\section*{Appendix: Limits and scaling of the spectral moment sum rules out of equilibrium}

\subsection*{Conventions and moments}

Consider a one-band Hubbard layer in a spatially uniform field, in the gauge with zero scalar potential and $\mathbf E=-\partial_t\mathbf A$. For carriers of charge $q=-e$, with $e>0$, the Hamiltonian is
\begin{equation}
H(t)=\sum_{\mathbf k\sigma}\xi_{\mathbf k}(t)\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad
\xi_{\mathbf k}(t)=\varepsilon(\mathbf k-q\mathbf A(t)/\hbar)-\mu .
\end{equation}
The state is taken to be translation invariant and diagonal in spin. The density $n$ per site of the opposite spin is conserved, because $H(t)$ commutes with the particle number of each spin. The constant $\mu$ sets the zero of energy. With $T=(t_1+t_2)/2$ and $t=t_1-t_2$, define
\begin{equation}
G^R=-\frac{i}{\hbar}\theta(t)\,g,\qquad
g(T,t)=\langle\{c_{\mathbf k\sigma}(t_1),c^\dagger_{\mathbf k\sigma}(t_2)\}\rangle .
\end{equation}
The spectral function is $-\mathrm{Im}\,G^R(\omega,T)/\pi$, with the transform $\int dt\,e^{i\omega t}$ taken at fixed $T$. Its moments in $\hbar\omega$ are $\mu_m=(i\hbar\partial_t)^m g|_{t=0}$.

The equation of motion contains
\begin{equation}
D=[c_{\mathbf k\sigma},H]=\xi c_{\mathbf k\sigma}+U b_{\mathbf k\sigma},
\end{equation}
where $b_{\mathbf k\sigma}$ is the Fourier transform of $n_{i\bar\sigma}c_{i\sigma}$. Since $n_{i\bar\sigma}^2=n_{i\bar\sigma}$, both $\langle\{b,c^\dagger\}\rangle$ and $\langle\{b,b^\dagger\}\rangle$ equal $n$. In the second derivative, $i\hbar\partial_t=(i\hbar\partial_{t_1}-i\hbar\partial_{t_2})/2$ produces the terms $+i\hbar\dot\xi$ and $-i\hbar\dot\xi$, which cancel at the mean time. What remains is $\mu_2=\langle\{D,D^\dagger\}\rangle$, so that
\begin{equation}
\mu_0=1,\qquad \mu_1=\xi+Un,\qquad \mu_2=\xi^2+2\xi Un+U^2n ,
\label{eq:mom}
\end{equation}
with $\xi=\xi_{\mathbf k}(T)$. The variance $\sigma^2=\mu_2-\mu_1^2=U^2n(1-n)$ depends on neither the momentum nor the field.

\subsection*{Dimensionless form}

With $x=\xi/U$, the second moment is $\mu_2/U^2=n+2nx+x^2$. Its limits are
\begin{equation}
\frac{\mu_2}{U^2}=
\begin{cases}
n\,(1+2x+\dots), & |x|\ll\sqrt n,\\
x^2\,(1+2n/x+\dots), & |x|\gg\sqrt n .
\end{cases}
\end{equation}
The leading terms cross at $|x|=\sqrt n$. For a layer with hopping $J>0$ and lattice constant $a$, driven at angular frequency $\Omega$, the remaining groups are $U/J$, $\varphi=qAa/\hbar$, $\hbar\Omega/J$, $\hbar\omega/U$ and $Ut/\hbar$. By Eq.~\eqref{eq:mom}, $\hbar\Omega/J$ is absent from the first three moments at given $\varphi(T)$.

\subsection*{Interaction and filling}

Take nearest-neighbour hopping on a triangular lattice, $\varepsilon(\mathbf k)=-2J\sum_{j=1}^{3}\cos\mathbf k\cdot\mathbf a_j$ with $\mathbf a_3=\mathbf a_2-\mathbf a_1$. Over the Brillouin zone $\varepsilon$ averages to zero and $\varepsilon^2$ to $6J^2$. A shift of $\mathbf k$ leaves both averages unchanged. The local spectrum therefore has mean $Un-\mu$ and variance
\begin{equation}
w^2=6J^2+U^2n(1-n),
\label{eq:w}
\end{equation}
independent of the field at every filling. With $u=U\sqrt{n(1-n)}/(\sqrt6J)$,
\begin{equation}
\frac{w}{\sqrt6\,J}=\sqrt{1+u^2}=
\begin{cases}
1+u^2/2+\dots, & u\ll1,\\
u+1/(2u)+\dots, & u\gg1 .
\end{cases}
\end{equation}
The crossover $u=1$ lies at $U_\times=\sqrt6J/\sqrt{n(1-n)}$, which is $2\sqrt6J$ at half filling, $n=1/2$.

For small $n$ the interaction part of $w^2$ is $U^2n(1-n)\simeq U^2n$, and for $n$ near 1 it is $\simeq U^2(1-n)$. If $U>2\sqrt6J$, it equals the band part at
\begin{equation}
n_\times=\frac{1-\sqrt{1-4b}}{2}=b+b^2+\dots,\qquad b=\frac{6J^2}{U^2},
\end{equation}
and at $1-n_\times$.

\subsection*{Field strength and rate}

Let $\mathbf A$ point along $\mathbf a_1$. At $\mathbf k=0$ the field raises $\mu_1$ by
\begin{equation}
\Delta=2J\left(3-\cos\varphi-2\cos\frac{\varphi}{2}\right)
=J\left[9-\left(2\cos\frac{\varphi}{2}+1\right)^2\right].
\label{eq:shift}
\end{equation}
For small $\varphi$ this gives $\Delta=\tfrac32J\varphi^2-\tfrac3{32}J\varphi^4+\dots$. For large $\varphi$ the shift is periodic with period $4\pi$ and stays between 0 and $9J$. Near its maximum at $\varphi=4\pi/3$ it behaves as $9J-\tfrac34J(\varphi-4\pi/3)^2$. The quadratic law reaches the bound at $\varphi_\times=\sqrt6$.

The passage from the quadratic law to the bounded shift is shown by plotting $\Delta/J$ against $\varphi$ at $\mathbf k=0$, with $\mathbf A$ along $\mathbf a_1$. The two curves agree at small $\varphi$, and the full shift then falls increasingly below the quadratic law. At $\varphi_\times$, where the quadratic law meets the bound $9J$, the full shift is only 6.18$\,J$.

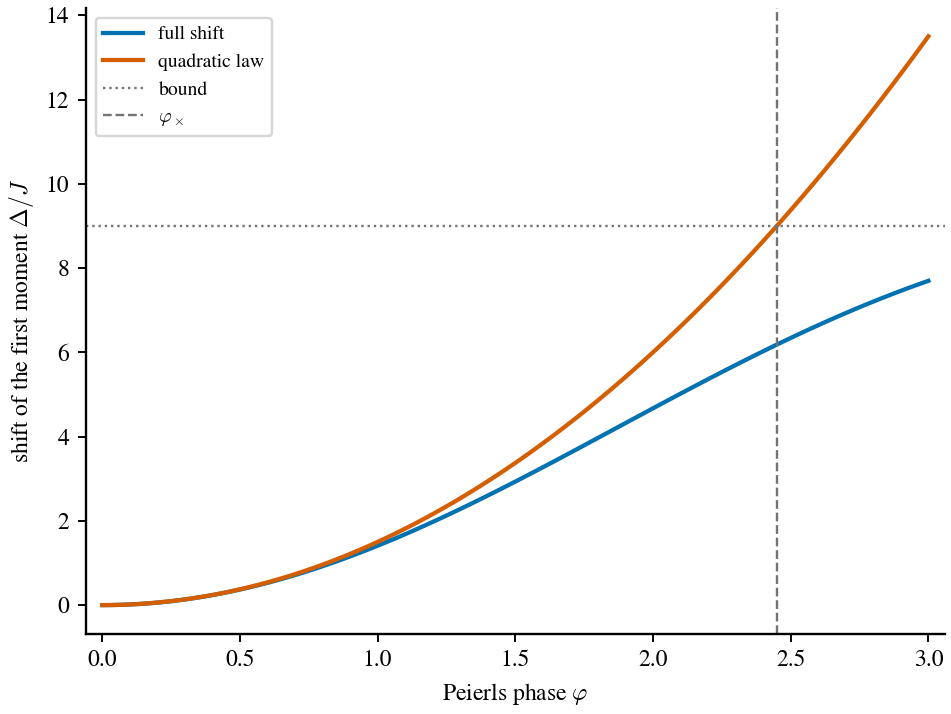

The rate of the drive enters the third moment. For $U=0$, $g$ is the phase factor $\exp[-(i/\hbar)\int\xi\,dt']$ over the interval from $T-t/2$ to $T+t/2$, whence
\begin{equation}
\mu_3=\xi^3-\frac{\hbar^2}{4}\,\ddot\xi .
\end{equation}
Let $\varphi=\varphi_0\cos\Omega T$ with small $\varphi_0$, and let $\xi_0$ be the value of $\xi$ at $\mathbf k=0$ without field. At $T=0$ one has $\ddot\xi=-3J\Omega^2\varphi_0^2$, and to order $\varphi_0^2$
\begin{equation}
\mu_3-\xi_0^3=\frac92J\xi_0^2\varphi_0^2+\frac34J(\hbar\Omega)^2\varphi_0^2 .
\end{equation}
The ratio of the second term to the first is $(\hbar\Omega)^2/(6\xi_0^2)$. The instantaneous band energy governs the change for slow driving and the rate term for fast driving, with the crossover at $\hbar\Omega_\times=\sqrt6|\xi_0|$.

\subsection*{Frequency and relative time}

Write $\Sigma^R=\Sigma_\infty\delta(t)-(i/\hbar)\theta(t)S(t_1,t_2)$. For $t_1>t_2$ the Dyson equation reads
\begin{equation}
i\hbar\partial_{t_1}g(t_1,t_2)=[\xi(t_1)+\Sigma_\infty]\,g(t_1,t_2)-\frac i\hbar\int_{t_2}^{t_1}d\bar t\,S(t_1,\bar t)\,g(\bar t,t_2).
\end{equation}
At equal times it gives $\Sigma_\infty=Un$. Applying $-i\hbar\partial_{t_2}$ before setting the times equal gives $\mu_2=\mu_1^2+S(T,T)$. For $S$ smooth in $t$, with a convergence factor at large $t$, integration by parts yields
\begin{equation}
\Sigma^R(\omega,T)=Un+\frac{U^2n(1-n)}{\hbar\omega}+O(\omega^{-2}).
\label{eq:tail}
\end{equation}

The atomic limit $J=0$ supplies both ends of the frequency axis. With $y=\hbar\omega+\mu$, $G^R=(1-n)/y+n/(y-U)$, and therefore
\begin{equation}
\Sigma^R=y-\frac1{G^R}=Un+\frac{U^2n(1-n)}{y-U(1-n)} .
\end{equation}
For $|y|\gg U(1-n)$ the second term is $U^2n(1-n)y^{-1}[1+U(1-n)/y+\dots]$. For $|y|\ll U(1-n)$ the whole self-energy is $-\frac{n}{1-n}\,y\,[1+y/(U(1-n))+\dots]$. The crossover scale $|y|=U(1-n)$ is set by the pole.

In relative time, $g(T,-t)=g(T,t)^*$ makes $|g|^2$ even in $t$, and Eq.~\eqref{eq:mom} gives $|g|^2=1-\sigma^2t^2/\hbar^2+O(t^4)$. The short-time scale is $t_\times=\hbar/\sigma$. In the atomic limit $|g|^2=1-2n(1-n)[1-\cos(Ut/\hbar)]$, which at large $t$ oscillates without decay.

\subsection*{A pumped Mott layer}

For the setting of a 1T-TaS$_2$ Mott layer after a pump pulse, take the triangular model at half filling with assumed parameters $J=$ 20 meV, $U=$ 400 meV and $a=$ 1.2 nm. The zero of energy is $\mu=U/2$. The pulse is assumed to be monochromatic near its centre, with photon energy 100 meV and field amplitude $E_0=$ 0.1 V/nm, and to leave $\mathbf A=0$ behind. All values below belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
Interaction crossover $U_\times$ & 98.0 meV \\
Local width $w$ & 206 meV \\
Width $\sigma$ at fixed $\mathbf k$ & 200 meV \\
Filling crossover $n_\times$ & 0.0152 \\
Peak phase $\varphi_0=eE_0a/(\hbar\Omega)$ & 1.20 \\
Shift $\Delta$ at the peak of $|\mathbf A|$, Eq.~\eqref{eq:shift} & 39.5 meV \\
The same, quadratic law & 43.2 meV \\
Rate crossover $\hbar\Omega_\times$ for $U=\mu=0$ & 294 meV \\
Time scale $t_\times$ & 3.29 fs \\
\end{tabular}
\end{center}

The layer lies on the strong-coupling side, $U>U_\times$, and the pulse on the weak-field side, $\varphi_0<\varphi_\times$. At $\mathbf k=0$ the first moment moves from −120 meV before the pulse to −80.5 meV at the peak of $|\mathbf A|$. At $\hbar\omega=$ 2 eV, the constant term of Eq.~\eqref{eq:tail} is 200 meV and the $1/\omega$ term is 20.0 meV.

After the pulse $\xi_{\mathbf k}$ has its initial value and $n$ is unchanged. The first three moments at each $\mathbf k$ thus return to their values before the pulse, whatever energy the layer has absorbed. Any transfer of spectral weight that remains after the pulse in this model must preserve the norm, mean and variance of the spectrum at each $\mathbf k$.